\section*{Best cut width for a self-assembled line grid}

A grid of parallel lines, transferred from a lamellar block copolymer film, is to be cut at chosen places. Each cut must sever one line and leave both neighbours whole. The task is to find the opening width that tolerates the largest centring error, and then to bound the probability that a set of cuts contains a failure.

\subsection*{1. Premises and conventions}

The coordinate $x$ runs across the lines.

\begin{itemize}
\item \textbf{Grid.} Line $n$ ($n$ an integer) has width $w$ and centre $nL$, with $0<w<L$. It occupies $[nL-w/2,\;nL+w/2]$. Adjacent lines are separated by gaps of width $L-w$.
\item \textbf{Opening.} The cut aimed at line 0 is a rectangle with sides parallel and perpendicular to the lines. Across the lines it occupies $[e-c/2,\;e+c/2]$, where $c>0$ is its width and $e$ is its signed centring error. Line material inside the opening is removed, and material outside it stays.
\item \textbf{Success.} Line 0 is removed over its full width, and every other line keeps its full width. Edges that coincide count as success, since the overlap then has zero width.
\item \textbf{Relative error.} Let the opening be displaced by $x_c$ from its design position, and let the target line and its neighbours be displaced together by $x_g$. In coordinates fixed to the displaced grid,
\begin{equation}
e=x_c-x_g .
\end{equation}
\end{itemize}

The tolerance $T(c)$ is the largest $t\ge 0$ for which every error with $|e|\le t$ gives success.

\subsection*{2. Success condition for one cut}

\textbf{Severing.} The opening must contain line 0:
\begin{equation}
e-\frac c2\le-\frac w2,\qquad e+\frac c2\ge\frac w2 .
\end{equation}
The first inequality gives $e\le(c-w)/2$, and the second gives $e\ge-(c-w)/2$. Together,
\begin{equation}
|e|\le a,\qquad a=\frac{c-w}{2}.
\end{equation}

\textbf{Sparing the neighbours.} Let the severing condition hold. The left edge of the opening then lies at or left of $-w/2$, so the opening cannot lie wholly to the right of line $1$. It spares line $1$ if and only if its right edge stops before that line:
\begin{equation}
e+\frac c2\le L-\frac w2 .
\end{equation}
By reflection, line $-1$ is spared if and only if
\begin{equation}
e-\frac c2\ge-L+\frac w2 .
\end{equation}
These two inequalities combine to
\begin{equation}
|e|\le b,\qquad b=\frac{2L-w-c}{2}.
\end{equation}
Lines with $|n|\ge2$ lie beyond the nearest neighbours, so they are spared as well.

Success therefore means $|e|\le a$ and $|e|\le b$. For $w\le c\le 2L-w$ both limits are non-negative, and
\begin{equation}
T(c)=\min\left(\frac{c-w}{2},\;\frac{2L-w-c}{2}\right).
\end{equation}
Outside this range of $c$ one limit is negative and no error $e$ gives success.

\subsection*{3. The best width}

For real $a$ and $b$,
\begin{equation}
\min(a,b)=\frac{a+b}{2}-\frac{|a-b|}{2}.
\end{equation}
Here
\begin{equation}
a+b=L-w,\qquad a-b=c-L .
\end{equation}
With the abbreviation $g=(L-w)/2$, which is half the gap width,
\begin{equation}
T(c)=g-\frac{|c-L|}{2}.
\end{equation}
The subtracted term is non-negative and vanishes at $c=L$ alone. Hence
\begin{equation}
\boxed{\,c_{\rm best}=L,\qquad T(L)=g=\frac{L-w}{2}\,}
\end{equation}

\textbf{Geometric reading.} At $c=L$ and $e=0$ the edges of the opening sit at $\pm L/2$, the midpoints of the two gaps beside line 0. Each edge can move by half a gap in either direction before it meets a line. A width that differs from $L$ by $\Delta$ costs $|\Delta|/2$ of tolerance, whatever the sign of $\Delta$.

\textbf{Any error distribution.} The successful errors form the interval $[-T(c),T(c)]$. For every admissible $c$ it is contained in $[-g,g]$. So no other fixed width gives a higher success probability than $c=L$, whatever the distribution of $e$.

\subsection*{4. Failure probability of one cut}

Let $e$ be Gaussian with mean zero and standard deviation $\sigma>0$. If $x_c$ and $x_g$ are independent Gaussians with mean zero and standard deviations $\sigma_c$ and $\sigma_g$, their variances add:
\begin{equation}
\sigma^2=\sigma_c^2+\sigma_g^2 .
\end{equation}
The cut fails when $|e|>T$. The density is even, so the two tails are equal:
\begin{equation}
p=2\int_T^\infty\frac{1}{\sqrt{2\pi}\,\sigma}\,
e^{-x^2/(2\sigma^2)}\,dx .
\end{equation}
Substitute $x=\sqrt2\,\sigma u$, $dx=\sqrt2\,\sigma\,du$:
\begin{equation}
p=\frac{2}{\sqrt\pi}\int_{T/(\sqrt2\sigma)}^\infty e^{-u^2}\,du
=\operatorname{erfc}\!\left(\frac{T}{\sqrt2\,\sigma}\right).
\end{equation}
At the best width,
\begin{equation}
p_L=\operatorname{erfc}\!\left(\frac{L-w}{2\sqrt2\,\sigma}\right).
\end{equation}

\subsection*{5. A set of $M$ cuts}

Let each of $M$ cuts obey the premises above, with the same $L$, $w$, $c=L$ and $\sigma$. Let $F_i$ be the event that cut $i$ fails. The set fails if at least one cut fails. The union bound gives
\begin{equation}
P_M=P\Big(\bigcup_{i=1}^M F_i\Big)\le\sum_{i=1}^M P(F_i),
\end{equation}
and therefore
\begin{equation}
\boxed{\,P_M\le M\operatorname{erfc}\!\left(\frac{L-w}{2\sqrt2\,\sigma}\right)}
\end{equation}
Independence was not used, so the bound also covers cuts that share part of their placement error. By linearity of expectation, $Mp_L$ is also the mean number of failed cuts.

\textbf{Independent cuts.} If the errors of different cuts are independent, all succeed with probability $(1-p_L)^M$, so
\begin{equation}
P_M=1-(1-p_L)^M .
\end{equation}
The second Bonferroni inequality subtracts the pair probabilities:
\begin{equation}
P_M\ge Mp_L-\frac{M(M-1)}{2}\,p_L^2 .
\end{equation}
The union bound then exceeds $P_M$ by at most the fraction $(M-1)p_L/2$ of $Mp_L$.

\textbf{Placement budget.} Let a failure probability $P_*$ with $0<P_*<M$ be allowed for the set. Since erfc decreases, there is one positive $z$ with
\begin{equation}
\operatorname{erfc}(z)=\frac{P_*}{M}.
\end{equation}
The bound stays at or below $P_*$ if the argument of erfc is at least $z$, that is, if
\begin{equation}
\sigma\le\sigma_{\max}=\frac{L-w}{2\sqrt2\,z}.
\end{equation}

\subsection*{6. A lemma on shifted Gaussians}

Let $Y$ be Gaussian with mean $m$ and standard deviation $s$. For $r>0$ define
\begin{equation}
G(m)=P(|Y|\le r)=\frac12\operatorname{erf}\frac{r-m}{\sqrt2\,s}
+\frac12\operatorname{erf}\frac{r+m}{\sqrt2\,s}.
\end{equation}
$G$ is even in $m$. Its derivative is
\begin{equation}
G'(m)=-\frac{1}{\sqrt{2\pi}\,s}
\left[e^{-(r-m)^2/(2s^2)}-e^{-(r+m)^2/(2s^2)}\right].
\end{equation}
For $m>0$ we have $|r-m|<r+m$, so the bracket is positive and $G'(m)<0$. Hence $G$ is largest at $m=0$ and falls as $|m|$ grows.

\textbf{Constant offset.} Let $e$ have mean $\mu$ instead of zero. At $c=L$, set $r=g$, $m=\mu$ and $s=\sigma$. The failure probability $1-G$ is
\begin{equation}
p_\mu=\frac12\operatorname{erfc}\frac{g-\mu}{\sqrt2\,\sigma}
+\frac12\operatorname{erfc}\frac{g+\mu}{\sqrt2\,\sigma}.
\end{equation}
By the lemma it rises with $|\mu|$. The width $c=L$ remains best, by the interval argument of Section 3.

\subsection*{7. Random opening width}

Let the realised width be $c+\delta$, where $\delta$ is Gaussian with mean zero and standard deviation $\tau>0$, independent of $e$. Let $e$ again have mean zero. Replacing $c$ by $c+\delta$ in $T$, the success condition becomes
\begin{equation}
|e|+\frac{|c+\delta-L|}{2}\le g .
\end{equation}
A value $c+\delta\le0$ means no opening and hence failure. The condition agrees, because then $|c+\delta-L|\ge L>2g$.

\textbf{Best nominal width.} Fix $e$ with $|e|<g$. Success requires
\begin{equation}
|\delta+(c-L)|\le r,\qquad r=2(g-|e|)>0 .
\end{equation}
By the lemma with $m=c-L$ and $s=\tau$, this probability is largest at $c=L$. That holds for each such $e$, so it holds after averaging over $e$. The best nominal width is again $L$.

\textbf{Failure probability at $c=L$.} For fixed $e$ with $|e|<g$ the width causes failure with probability
\begin{equation}
P(|\delta|>r)=\operatorname{erfc}\frac{r}{\sqrt2\,\tau}
=\operatorname{erfc}\frac{\sqrt2\,(g-|e|)}{\tau}.
\end{equation}
Errors with $|e|>g$ fail for every width and contribute $p_L$. Adding both parts and using the even density of $e$,
\begin{equation}
q=p_L+2\int_0^g\frac{e^{-x^2/(2\sigma^2)}}{\sqrt{2\pi}\,\sigma}\,
\operatorname{erfc}\frac{\sqrt2\,(g-x)}{\tau}\,dx .
\end{equation}

\textbf{Closed bound.} The identity
\begin{equation}
|e|+\frac{|\delta|}{2}
=\max\left(\left|e+\frac\delta2\right|,\left|e-\frac\delta2\right|\right)
\end{equation}
turns failure into the event that at least one edge is displaced by more than $g$. Each edge displacement $e\pm\delta/2$ is Gaussian with variance $\sigma^2+\tau^2/4$. The union bound over the two edges gives
\begin{equation}
q\le2\operatorname{erfc}\!\left(\frac{g}{\sqrt{2}\,\sqrt{\sigma^2+\tau^2/4}}\right).
\end{equation}
For $M$ cuts, $P_M\le Mq$ by the argument of Section 5.

\subsection*{8. Numerical illustration: extreme ultraviolet cuts in a fine grid}

Take a model grid of pitch 24 nm, cut by extreme ultraviolet exposure at 10⁶ places. The line width is assumed to be 12 nm. The assumed standard deviations are 0.8 nm for the displacement of the opening and 0.6 nm for that of the grid. They combine to $\sigma=$ 1 nm.

\textbf{Best width.} The opening should be 24 nm wide, and it tolerates a centring error of 6 nm. One cut fails with probability 1.97 × 10⁻⁹. The set contains a failure with probability at most 0.00197. If the cuts are independent, this bound is too high by at most a fraction 9.87 × 10⁻⁴ of itself.

\textbf{Narrower opening.} At a width of 22 nm the tolerance drops to 5 nm. The mean number of failed cuts rises to 0.573, which is 291 times its value at the best width.

\textbf{Budget.} For an allowed set failure probability of 0.01, the bound permits $\sigma$ up to 1.05 nm. The model value of $\sigma$ meets this budget.

The best width gives the fewest failed cuts at every $\sigma$ shown, and its curve reaches the allowed level at the largest $\sigma$. Narrowing the opening from 24 nm to 22 nm moves this crossing from 1.05 nm down to 0.872 nm. The curves give the mean number of failed cuts $Mp$, which is also the union bound, against $\sigma$ for three opening widths, with the pitch, the line width of 12 nm and the number of cuts held fixed and no offset or width variation.

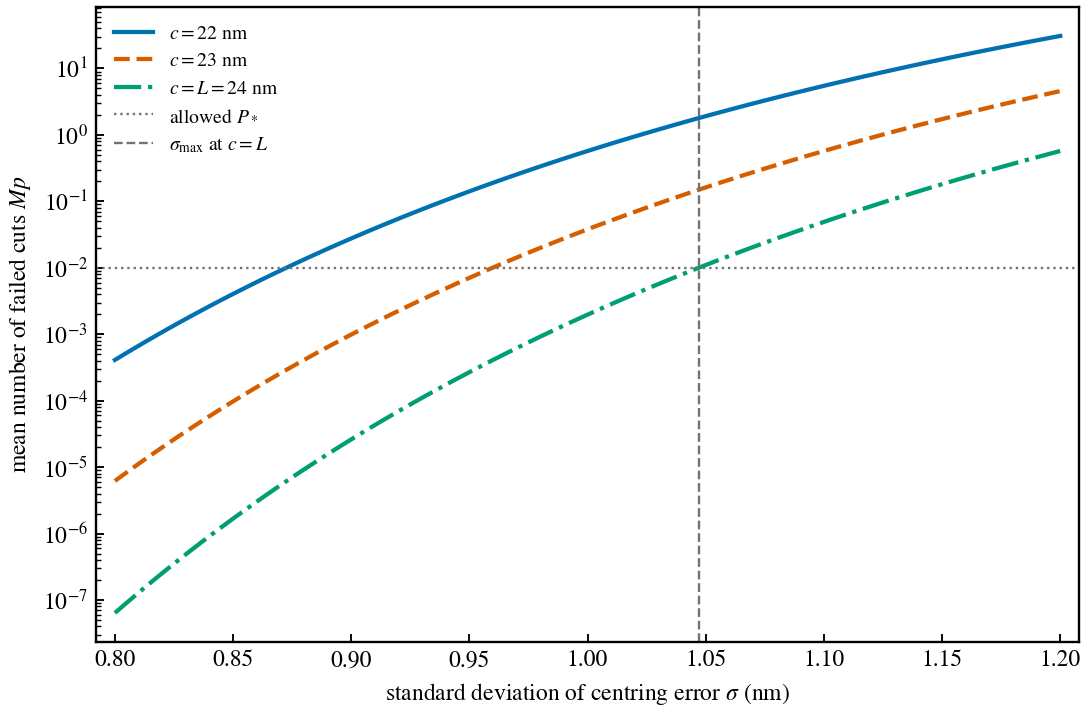

\textbf{Offset.} With an assumed constant offset of 1 nm at the best width, the mean number of failed cuts is 0.287.

\textbf{Width variation.} With zero offset and an assumed standard deviation of 0.8 nm in opening width, the mean number of failed cuts is 0.0501, and the closed bound gives 0.0507. With either this width variation or the offset, the union bound exceeds the allowed set failure probability of 0.01.